# Prediction: three Fermi-level formulas at 75 K

Finding the Fermi level $E_F$ from an electron density $n$ means inverting a Fermi-Dirac integral, and three closed formulas offer a shortcut. Their errors are drawn below against the exact numerical inversion, for a parabolic band with germanium's density-of-states mass, 0.556 free-electron masses, at 300 K. Suppose the electrons are cooled to 75 K, with mass and density held fixed. Which formula should then be used at the dotted line?

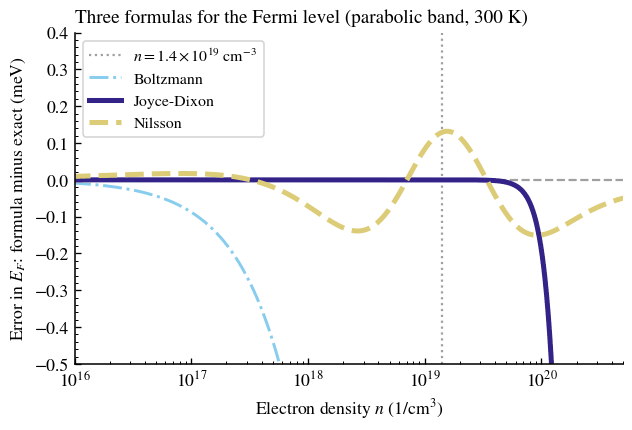

**Prediction: at the dotted density, Nilsson overtakes Joyce-Dixon.**

No new integral is needed. Each formula gives $(E_F-E_c)/kT$, with $E_c$ the band edge, as a function of $n/N_c$ alone, where $N_c \propto T^{3/2}$ is the effective density of states. At a quarter of the temperature, $N_c$ is eight times smaller and $kT$ four times smaller. Every point on the three curves therefore moves left by a factor of 8 in density, and its error shrinks by a factor of 4.

To predict the errors at the dotted line, read the present curves at $8 \times 1.4\times10^{19} \approx 1.1\times10^{20}$ cm$^{-3}$ and divide by 4:

- **Joyce-Dixon:** about $-0.35$ meV there, so about $-0.09$ meV at 75 K.
- **Nilsson:** about $-0.15$ meV there, so about $-0.04$ meV at 75 K.

The changeover can be followed directly. Find where the solid and dashed curves cross in the lower right, and divide that density by 8. The crossing lands just to the left of the dotted line.

The two formulas part ways because of how they are built. Joyce-Dixon adds a short polynomial in $n/N_c$ to the logarithm, and its last term, a negative fourth power, cannot follow a degenerate gas. Nilsson contains the degenerate limit, $E_F-E_c \propto n^{2/3}$, so its error stays bounded and shrinks again towards the right edge.

Boltzmann responds differently. On its gentle initial descent the error is nearly proportional to $kT\,n/N_c$, hence to $T^{-1/2}$ at fixed density. Cooling to 75 K should *double* it, even though the energy scale $kT$ has fallen fourfold. For a tolerance of 0.1 meV, the highest usable density should therefore be about half the one you can read from the light-blue curve.

The predicted choice at 75 K is then:

| Priority | Formula |
|---|---|
| Simplest algebra, dilute gas | Boltzmann |
| Highest accuracy below the shifted crossing, except close to Nilsson's zeros | Joyce-Dixon |
| Bounded error above the crossing | Nilsson |

These are errors in solving the parabolic model. At the dotted density and 300 K, including the band's non-parabolicity lowers $E_F$ by about 3 meV, far more than separates Joyce-Dixon from Nilsson there. For real germanium, improve the band before refining the formula.

Time and hardware: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
